\section*{The Clem variational vortex}

\subsection*{Premises and notation}

Units are SI. Pairs carry the charge $-2e$ with $e>0$, and the flux quantum is $\Phi_0=h/2e$. The superconductor is unbounded, uniform, and isotropic in the plane normal to the $z$ axis. Nothing depends on $z$, and the currents flow in that plane, which has polar coordinates $(r,\varphi)$. The order parameter, divided by its value in zero field, is $f\exp(i\theta)$ with $f\ge 0$. The local induction is $b\,\hat{\mathbf z}=\nabla\times\mathbf A$.

Ginzburg--Landau (GL) theory is taken to hold, with penetration depth $\lambda$, coherence length $\xi$ and $\kappa=\lambda/\xi$. The free energy per unit length, measured from the uniform state $f=1$, $b=0$, is
\begin{equation}\label{eq:GL}
E=\int d^2r\left\{\frac{\Phi_0^2}{8\pi^2\mu_0\lambda^2}\left[\frac{(1-f^2)^2}{2\xi^2}+|\nabla f|^2+f^2\Bigl|\nabla\theta+\frac{2\pi}{\Phi_0}\mathbf A\Bigr|^2\right]+\frac{b^2}{2\mu_0}\right\}.
\end{equation}
The four terms are the lost condensation energy, the gradient energy of the amplitude, the kinetic energy of the supercurrent and the field energy. The scales of field and line energy are
\begin{equation}\label{eq:scales}
B_0=\frac{\Phi_0}{2\pi\lambda^2},\qquad E_0=\frac{\Phi_0^2}{4\pi\mu_0\lambda^2}=\frac{\Phi_0B_0}{2\mu_0},
\end{equation}
and $\varepsilon=E/E_0$ is the reduced energy. A prime denotes the derivative with respect to the argument, which is $r$ for the profiles of the vortex.

The modified Bessel functions $K_\nu$ obey, for $x>0$,
\begin{equation}\label{eq:Kint}
K_\nu(x)=\int_0^\infty \exp(-x\cosh t)\cosh(\nu t)\,dt ,
\end{equation}
\begin{equation}\label{eq:Kder}
K_0'(x)=-K_1(x),\qquad \bigl[xK_1(x)\bigr]'=-xK_0(x).
\end{equation}
For $x\to0$, with Euler's constant $\gamma$,
\begin{equation}\label{eq:Ksmall}
K_0(x)=\ln\frac{2}{x}-\gamma+O(x^2\ln x),\qquad xK_1(x)=1+O(x^2\ln x).
\end{equation}
For $x\to\infty$ the $K_\nu$ decay exponentially and the modified Bessel function $I_0$ grows exponentially.

\subsection*{Problem 1. The radial functional}

Describe one straight vortex on the $z$ axis by
\begin{equation}\label{eq:ansatz}
\theta=-\varphi,\qquad f=f(r),\qquad \mathbf A=\frac{\Phi_0}{2\pi r}\,[1-w(r)]\,\hat{\boldsymbol\varphi},
\end{equation}
where $f$ and $w$ have limits at $r=0$ and $r=\infty$. Express the induction, the enclosed flux and the energy through $f$ and $w$. Find the boundary conditions and the total flux.

\paragraph{Solution.}
The curl of \eqref{eq:ansatz} is $b=(rA_\varphi)'/r$, and the flux through a disc of radius $r$ is $2\pi rA_\varphi$ by Stokes' theorem:
\begin{equation}\label{eq:bw}
b=-B_0\lambda^2\,\frac{w'}{r},\qquad \Phi(r)=\Phi_0\,[1-w(r)].
\end{equation}
Since $\nabla\theta=-\hat{\boldsymbol\varphi}/r$, the gauge-invariant phase gradient is
\begin{equation}
\nabla\theta+\frac{2\pi}{\Phi_0}\mathbf A=-\frac{w}{r}\,\hat{\boldsymbol\varphi}.
\end{equation}
Insert both results in \eqref{eq:GL}, with $d^2r=2\pi r\,dr$:
\begin{equation}\label{eq:radial}
\varepsilon=\int_0^\infty r\,dr\left[\frac{(1-f^2)^2}{2\xi^2}+f'^2+\frac{f^2w^2}{r^2}+\frac{\lambda^2w'^2}{r^2}\right].
\end{equation}
Call the integral of the first two terms the core part $\varepsilon_{\rm core}$, and that of the last two the electromagnetic part $\varepsilon_{\rm em}$.

A vector potential that is regular on the axis requires $w(0)=1$. The third term then diverges logarithmically at the origin unless $f(0)=0$. At infinity the first term diverges unless $f\to1$, and the third then diverges unless $w\to0$. Hence
\begin{equation}\label{eq:bc}
f(0)=0,\qquad w(0)=1,\qquad f(\infty)=1,\qquad w(\infty)=0 .
\end{equation}
By \eqref{eq:bw} the total flux is $\Phi_0$, directed along $+z$, and $w(r)$ is the fraction of it that lies outside the radius $r$.

\subsection*{Problem 2. The field at a fixed amplitude}

Hold $f(r)$ fixed and minimise \eqref{eq:radial} with respect to $w$, taking $b$ to be bounded. Write the resulting second GL equation as an equation for $b$. Show that the minimum of $\varepsilon_{\rm em}$ is set by the field on the axis.

\paragraph{Solution.}
Replace $w$ by $w+\eta$, where $\eta(0)=\eta(\infty)=0$ preserves \eqref{eq:bc}. The functional $\varepsilon_{\rm em}$ is quadratic, and one integration by parts gives
\begin{equation}\label{eq:vary}
\varepsilon_{\rm em}[w+\eta]=\varepsilon_{\rm em}[w]+2\int_0^\infty\eta\left[\frac{f^2w}{r}-\lambda^2\Bigl(\frac{w'}{r}\Bigr)'\right]dr+\varepsilon_{\rm em}[\eta].
\end{equation}
The boundary term $2\lambda^2\eta w'/r=-2\eta b/B_0$ vanishes at both ends. The term linear in $\eta$ vanishes for every $\eta$ if
\begin{equation}\label{eq:EL}
\lambda^2\Bigl(\frac{w'}{r}\Bigr)'=\frac{f^2w}{r}.
\end{equation}
The remainder $\varepsilon_{\rm em}[\eta]$ is positive for $\eta\ne0$. A solution of \eqref{eq:EL} is therefore the unique minimum at the given $f$.

Amp\`ere's law gives the azimuthal current density as $\mu_0j=-b'$. With \eqref{eq:bw}, equation \eqref{eq:EL} reads
\begin{equation}\label{eq:current}
\mu_0j=-b'=B_0\,\frac{f^2w}{r}.
\end{equation}
This is the second GL equation. Solve it for $w$ and insert the result in \eqref{eq:bw}:
\begin{equation}\label{eq:GL2}
\frac{\lambda^2}{r}\,\frac{d}{dr}\left(\frac{r}{f^2}\,\frac{db}{dr}\right)=b .
\end{equation}

For the energy, multiply \eqref{eq:EL} by $w$ and use it to replace the kinetic term. The integrand becomes a total derivative:
\begin{equation}\label{eq:em}
\varepsilon_{\rm em}=\lambda^2\int_0^\infty\left[w\Bigl(\frac{w'}{r}\Bigr)'+\frac{w'^2}{r}\right]dr
=\lambda^2\left[\frac{ww'}{r}\right]_0^\infty=\frac{b(0)}{B_0}.
\end{equation}
The last step uses \eqref{eq:bw} and \eqref{eq:bc}. By \eqref{eq:scales}, the kinetic and field energies together amount to $\Phi_0b(0)/2\mu_0$ per unit length, whatever the profile $f$.

\subsection*{Problem 3. Clem's trial amplitude}

Take the one-parameter family
\begin{equation}\label{eq:trial}
f=\frac{r}{R},\qquad R=\sqrt{r^2+\xi_v^2},
\end{equation}
with a core radius $\xi_v>0$. It satisfies the conditions \eqref{eq:bc} on $f$. Solve the second GL equation for $b$ and $w$.

\paragraph{Solution.}
Use $R$ as the independent variable. From $R\,dR=r\,dr$,
\begin{equation}
\frac1r\,\frac{d}{dr}=\frac1R\,\frac{d}{dR},\qquad
\frac{r}{f^2}\,\frac{db}{dr}=\frac{R^2}{r}\,\frac{db}{dr}=R\,\frac{db}{dR}.
\end{equation}
Equation \eqref{eq:GL2} turns into the modified Bessel equation of order zero,
\begin{equation}
\frac{\lambda^2}{R}\,\frac{d}{dR}\left(R\,\frac{db}{dR}\right)=b,\qquad R\ge\xi_v .
\end{equation}
Its general solution is $b=CK_0(R/\lambda)+DI_0(R/\lambda)$. A finite field energy requires $D=0$. Equations \eqref{eq:current} and \eqref{eq:Kder} then give
\begin{equation}
w=-\frac{R}{B_0}\,\frac{db}{dR}=\frac{C}{B_0}\,\frac{R}{\lambda}\,K_1(R/\lambda).
\end{equation}
Define the reduced core radius $u=\xi_v/\lambda$. On the axis $R=\xi_v$, so $w(0)=1$ fixes $C=B_0/[uK_1(u)]$. The result is
\begin{equation}\label{eq:clem}
b(r)=\frac{\Phi_0}{2\pi\lambda\xi_v}\,\frac{K_0(R/\lambda)}{K_1(\xi_v/\lambda)},\qquad
w(r)=\frac{R\,K_1(R/\lambda)}{\xi_v\,K_1(\xi_v/\lambda)} .
\end{equation}
No expansion was made: \eqref{eq:clem} solves the second GL equation for the amplitude \eqref{eq:trial} at every $\xi_v>0$ and every $\kappa$.

The flux follows by direct integration, with $x=R/\lambda$ and \eqref{eq:Kder}:
\begin{equation}
\int_0^\infty 2\pi r\,b\,dr=\frac{\Phi_0}{uK_1(u)}\int_u^\infty xK_0(x)\,dx=\Phi_0 ,
\end{equation}
as Problem 1 requires.

\subsection*{Problem 4. Peak field and current}

(a) Show that $b$ peaks on the axis, and find the height and the curvature of the peak. (b) Locate the maximum of the current for $u\to0$. (c) Find the field for $\xi_v\to0$ at fixed $r>0$.

\paragraph{Solution.}
(a) Insert \eqref{eq:trial} and \eqref{eq:clem} in \eqref{eq:current}:
\begin{equation}\label{eq:j}
\mu_0j=-b'=B_0\,\frac{r\,w}{R^2}=\frac{B_0}{\xi_v}\,\frac{r}{R}\,\frac{K_1(R/\lambda)}{K_1(u)} .
\end{equation}
By \eqref{eq:Kint}, $K_1$ is positive. So $b'<0$ for $r>0$, and the field has its maximum on the axis:
\begin{equation}\label{eq:peak}
b(0)=B_0\,g(u),\qquad g(u)=\frac{K_0(u)}{u\,K_1(u)} .
\end{equation}
Near the axis $w=1+O(r^2)$, so $\mu_0j=B_0r/\xi_v^2+O(r^3)$. One integration gives
\begin{equation}
b(r)=b(0)-B_0\,\frac{r^2}{2\xi_v^2}+O(r^4).
\end{equation}
The peak is finite and parabolic, with $b''(0)=-B_0/\xi_v^2$.

(b) Let $u\to0$ at fixed $r/\xi_v$. Then $R/\lambda\to0$, and $w\to1$ by \eqref{eq:Ksmall}. The current becomes
\begin{equation}
\mu_0j\simeq B_0\,\frac{r}{r^2+\xi_v^2}.
\end{equation}
Its derivative is proportional to $\xi_v^2-r^2$. In this limit $\xi_v$ is the radius of the largest current, and $\mu_0j_{\max}=B_0/2\xi_v$.

(c) For $\xi_v\to0$ at fixed $r$ one has $R\to r$ and $uK_1(u)\to1$, so
\begin{equation}
b\to B_0K_0(r/\lambda).
\end{equation}
This is the London field, the solution of \eqref{eq:GL2} with $f=1$. By \eqref{eq:Ksmall} it diverges logarithmically as $r\to0$. In \eqref{eq:clem} the argument of $K_0$ stays at or above $u$, which removes the divergence.

\subsection*{Problem 5. The line energy}

Evaluate \eqref{eq:radial} for the trial vortex as a function of $u$ and $\kappa$.

\paragraph{Solution.}
For the amplitude \eqref{eq:trial},
\begin{equation}
1-f^2=\frac{\xi_v^2}{R^2},\qquad f'=\frac{\xi_v^2}{R^3}.
\end{equation}
With $r\,dr=R\,dR$, the condensation term is
\begin{equation}
\int_0^\infty\frac{(1-f^2)^2}{2\xi^2}\,r\,dr=\frac{\xi_v^4}{2\xi^2}\int_{\xi_v}^\infty\frac{dR}{R^3}=\frac{\xi_v^2}{4\xi^2},
\end{equation}
and the gradient term is
\begin{equation}
\int_0^\infty f'^2\,r\,dr=\xi_v^4\int_{\xi_v}^\infty\frac{dR}{R^5}=\frac14 .
\end{equation}
The field \eqref{eq:clem} solves \eqref{eq:EL}, so \eqref{eq:em} applies and $\varepsilon_{\rm em}=g(u)$. With $\xi_v/\xi=\kappa u$ the sum is
\begin{equation}\label{eq:energy}
\varepsilon(u)=\frac{\kappa^2u^2}{4}+\frac14+\frac{K_0(u)}{u\,K_1(u)} .
\end{equation}

\subsection*{Problem 6. The best core radius}

Minimise \eqref{eq:energy}. Prove that the minimum is unique and that it has $\xi_v<\sqrt2\,\xi$. Determine how the peak field changes with $\xi$ at fixed $\lambda$.

\paragraph{Solution.}
Write $\rho(u)=K_0(u)/K_1(u)=u\,g(u)$. The quotient rule and \eqref{eq:Kder} give
\begin{equation}\label{eq:gder}
g'(u)=\frac{-uK_1^2+uK_0^2}{(uK_1)^2}=-\frac{1-\rho^2}{u},
\end{equation}
and therefore
\begin{equation}\label{eq:eder}
\frac{d\varepsilon}{du}=\frac1u\left[\frac{\kappa^2u^2}{2}-1+\rho^2(u)\right].
\end{equation}
The derivative vanishes when
\begin{equation}\label{eq:opt}
\frac{\xi_v}{\xi}=\kappa u=\sqrt2\,\left[1-\frac{K_0^2(u)}{K_1^2(u)}\right]^{1/2}.
\end{equation}

For uniqueness, let $\langle\cdots\rangle$ denote the average over $t\ge0$ with the weight $\exp(-u\cosh t)$. By \eqref{eq:Kint},
\begin{equation}
\frac1\rho=\langle\cosh t\rangle>1,\qquad
\frac{d}{du}\,\frac1\rho=-\left[\langle\cosh^2t\rangle-\langle\cosh t\rangle^2\right]<0 ,
\end{equation}
because the bracket is a variance. So $0<\rho<1$, and $\rho$ increases with $u$. By \eqref{eq:Ksmall}, $\rho\to0$ as $u\to0$. The bracket in \eqref{eq:eder} thus rises monotonically from $-1$ to $+\infty$. It has one zero, and this is the minimum of $\varepsilon$. Since $\rho>0$, equation \eqref{eq:opt} gives $\xi_v<\sqrt2\,\xi$.

Equation \eqref{eq:gder} shows that $g'<0$. A wider core lowers the electromagnetic energy and raises the lost condensation energy, and \eqref{eq:opt} balances the two.

Finally, write \eqref{eq:opt} as $\kappa^2=2(1-\rho^2)/u^2$. The right side decreases with $u$, so the best $u$ falls as $\kappa$ grows, and $g(u)$ rises. At fixed $\lambda$, a shorter coherence length gives a higher peak field.

From here on $u$ and $\xi_v$ denote the solution of \eqref{eq:opt}, and $\varepsilon_{\rm C}$ is the value of \eqref{eq:energy} there.

\subsection*{Problem 7. The lower critical field and the limit of large $\kappa$}

Define $H_{c1}$ as the applied field, parallel to $z$, at which one vortex leaves the Gibbs energy unchanged. (a) Find the variational $H_{c1}$ and relate it to $b(0)$. (b) Find $\xi_v$, $b(0)$ and $H_{c1}$ for $\kappa\to\infty$.

\paragraph{Solution.}
(a) In an applied field $H$ the Gibbs energy per unit length, measured from the vortex-free state, is
\begin{equation}
G=E-H\int b\,d^2r=E-\Phi_0H .
\end{equation}
It vanishes at $H_{c1}=E/\Phi_0$. With \eqref{eq:scales} and \eqref{eq:energy},
\begin{equation}\label{eq:Hc1}
\mu_0H_{c1}=\frac{B_0}{2}\,\varepsilon_{\rm C}
=\frac{\Phi_0}{4\pi\lambda^2}\left[\frac14+\frac{\xi_v^2}{4\xi^2}+g(u)\right].
\end{equation}
Let $\varepsilon_*$ be the greatest lower bound of \eqref{eq:radial} over all profiles that obey \eqref{eq:bc}. The trial vortex is one of these profiles, so $\varepsilon_*\le\varepsilon_{\rm C}$. Equation \eqref{eq:Hc1} is therefore an upper bound on the lower critical field of GL theory.

Eliminate $g$ between \eqref{eq:peak} and \eqref{eq:Hc1}:
\begin{equation}\label{eq:relation}
b(0)=2\mu_0H_{c1}-\frac{B_0}{4}\left(1+\frac{\xi_v^2}{\xi^2}\right).
\end{equation}
The peak field lies below $2\mu_0H_{c1}$ by $B_0\varepsilon_{\rm core}$.

(b) Problem 6 gives $u<\sqrt2/\kappa$, so $u\to0$ as $\kappa\to\infty$. From \eqref{eq:Ksmall},
\begin{equation}
g(u)=\ln\frac2u-\gamma+O(u^2\ln^2u),\qquad \rho^2=O(u^2\ln^2u).
\end{equation}
Put $\delta=\kappa^{-2}\ln^2\kappa$. Equation \eqref{eq:opt} becomes
\begin{equation}\label{eq:xvlim}
\xi_v=\sqrt2\,\xi\,[1+O(\delta)].
\end{equation}
Then $2/u=\sqrt2\,\kappa\,[1+O(\delta)]$, and the two parts of the energy are
\begin{equation}
\varepsilon_{\rm em}=g=\ln\kappa+\tfrac12\ln2-\gamma+O(\delta),\qquad
\varepsilon_{\rm core}=\tfrac12+\tfrac14+O(\delta).
\end{equation}
Dropping the terms $O(\delta)$ leaves the peak field
\begin{equation}\label{eq:peaklim}
b(0)\simeq\frac{\Phi_0}{2\pi\lambda^2}\,(\ln\kappa-c_0),\qquad c_0=\gamma-\tfrac12\ln2=0.23,
\end{equation}
and the lower critical field
\begin{equation}\label{eq:Hc1lim}
\mu_0H_{c1}\simeq\frac{\Phi_0}{4\pi\lambda^2}\,(\ln\kappa+c_1),\qquad c_1=\tfrac34+\tfrac12\ln2-\gamma=0.52.
\end{equation}
Since $c_0+c_1=3/4$, their ratio is
\begin{equation}
\frac{b(0)}{\mu_0H_{c1}}\simeq2-\frac{3}{2\,(\ln\kappa+c_1)},
\end{equation}
which approaches 2 logarithmically from below.

\subsection*{Problem 8. A bound on the error at $\kappa=1/\sqrt2$}

For $\kappa=1/\sqrt2$, write \eqref{eq:radial} as a sum of squares and a boundary term. Use the result to bound $\varepsilon_{\rm C}-\varepsilon_*$.

\paragraph{Solution.}
Here $\xi^2=2\lambda^2$, so the first term of the integrand is $(1-f^2)^2/4\lambda^2$. Pair it with the fourth term, and the second with the third. The bracket in \eqref{eq:radial} equals
\begin{equation}
\left(f'-\frac{fw}{r}\right)^2+\left(\frac{\lambda w'}{r}+\frac{1-f^2}{2\lambda}\right)^2-\frac1r\,\bigl[w(1-f^2)\bigr]' .
\end{equation}
The last term cancels the cross terms $-2ff'w/r$ and $w'(1-f^2)/r$ of the two squares. By \eqref{eq:bc} its contribution to $\varepsilon$ is
\begin{equation}
-\bigl[w(1-f^2)\bigr]_0^\infty=1 .
\end{equation}
The squares are not negative, so every admissible profile has $\varepsilon\ge1$.

At this $\kappa$ the numerical root of \eqref{eq:opt} is $u=1.32$, that is $\xi_v=0.936\,\xi$, and \eqref{eq:energy} gives $\varepsilon_{\rm C}=1.036$. Hence
\begin{equation}
1\le\varepsilon_*\le\varepsilon_{\rm C}=1.036.
\end{equation}
At $\kappa=1/\sqrt2$ the relative excess of the trial energy over $\varepsilon_*$ is at most $\varepsilon_{\rm C}-1$, which is 3.6 per cent.

\subsection*{Problem 9. The peak field at the core}

Model A stands in for an NbSe$_2$ crystal with the field along its $c$ axis. It has the assumed in-plane lengths $\lambda=150$ nm and $\xi=10$ nm. Model B stands in for a thick nitride conductor and has the assumed lengths $\lambda=400$ nm and $\xi=5$ nm. Each is treated as an unbounded GL superconductor that holds one straight vortex with the amplitude \eqref{eq:trial}. The results belong to these models, not to the materials.

(a) Find the core radius, the peak field and $H_{c1}$ for both models, and compare them with the limits of Problem 7. (b) For model A, find the field at $r=\xi_v$, the flux inside that radius, and the radius that encloses half of the flux.

\paragraph{Solution.}
(a) Put $s=\xi_v/\xi$. Equation \eqref{eq:opt} reads
\begin{equation}
s^2=2\left[1-\rho^2(s/\kappa)\right],
\end{equation}
and by Problem 6 it has one positive root, which lies below $\sqrt2$. For model A, $\kappa=15$, and the root is $s=1.375$. Thus $\xi_v=13.8$ nm and $u=0.0917$. The Bessel functions are $K_0(u)=2.513$ and $K_1(u)=10.77$, so $g=2.545$. With $B_0=14.63$ mT, equation \eqref{eq:peak} gives
\begin{equation}
b(0)=\frac{\Phi_0}{2\pi\lambda\xi_v}\,\frac{K_0(u)}{K_1(u)}=37.2\ \mathrm{mT}.
\end{equation}
The core part of the energy is $\varepsilon_{\rm core}=(1+s^2)/4=0.723$. Then $\varepsilon_{\rm C}=3.27$, and \eqref{eq:Hc1} gives $\mu_0H_{c1}=23.9$ mT. The same steps for model B complete the table.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Model A & Model B \\
\hline
$\kappa$ & 15 & 80 \\
$B_0$ (mT) & 14.6 & 2.06 \\
$\xi_v$ from \eqref{eq:opt} (nm) & 13.8 & 7.05 \\
$\sqrt2\,\xi$, the limit \eqref{eq:xvlim} (nm) & 14.1 & 7.07 \\
$g(u)$ & 2.54 & 4.16 \\
$b(0)$ from \eqref{eq:peak} (mT) & 37.2 & 8.55 \\
$b(0)$ from the limit \eqref{eq:peaklim} (mT) & 36.2 & 8.54 \\
$\mu_0H_{c1}$ from \eqref{eq:Hc1} (mT) & 23.9 & 5.04 \\
$\mu_0H_{c1}$ from the limit \eqref{eq:Hc1lim} (mT) & 23.6 & 5.04 \\
$b(0)/\mu_0H_{c1}$ from \eqref{eq:peak}, \eqref{eq:Hc1} & 1.56 & 1.70 \\
\hline
\end{tabular}
\end{center}

The limit \eqref{eq:peaklim} falls short of \eqref{eq:peak} by 2.7 per cent in model A and by 0.15 per cent in model B, which has the larger $\kappa$. Both ratios in the last row are below 2, as \eqref{eq:relation} requires. Model B has the larger $g$ but the lower peak field: going from A to B multiplies $g$ by 1.63 and divides $B_0\propto\lambda^{-2}$ by 7.11.

(b) At $r=\xi_v$ one has $R=\sqrt2\,\xi_v$. Equations \eqref{eq:clem} and \eqref{eq:bw} give
\begin{equation}
b(\xi_v)=b(0)\,\frac{K_0(\sqrt2\,u)}{K_0(u)},\qquad
\frac{\Phi(\xi_v)}{\Phi_0}=1-\frac{\sqrt2\,K_1(\sqrt2\,u)}{K_1(u)} .
\end{equation}
In model A the field falls from 37.2 mT on the axis to 32.2 mT at $r=\xi_v$, and this disc holds 0.99 per cent of the flux quantum. Half of the flux is enclosed where $w(r)=1/2$. The numerical root is $r=1.27\,\lambda$, or 191 nm.

Equation \eqref{eq:clem} gives the whole field profile, plotted here for model A ($\lambda=150$ nm, $\xi_v=13.8$ nm) on a logarithmic $r$ axis together with the London field of Problem 4. Inside the core the London field keeps rising logarithmically, while the Clem field levels off at $b(0)=37.2$ mT. Beyond a few core radii the two nearly coincide, and this outer region carries most of the flux.

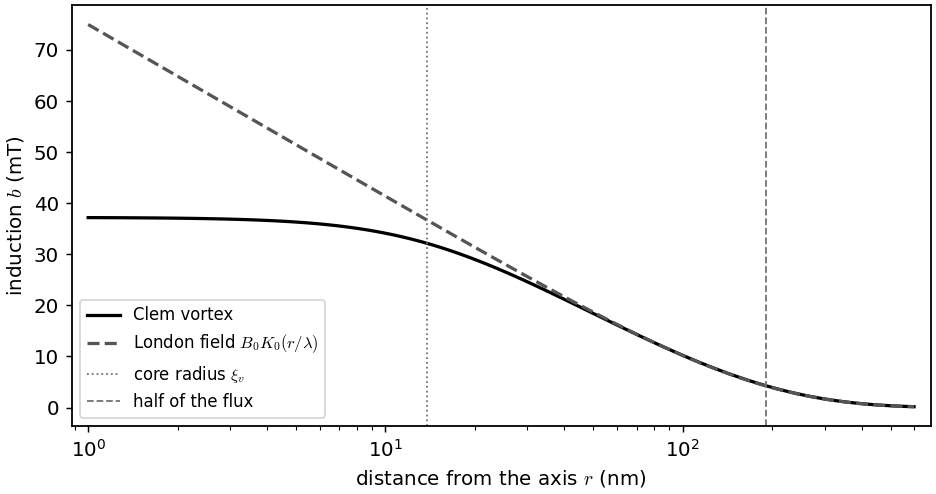

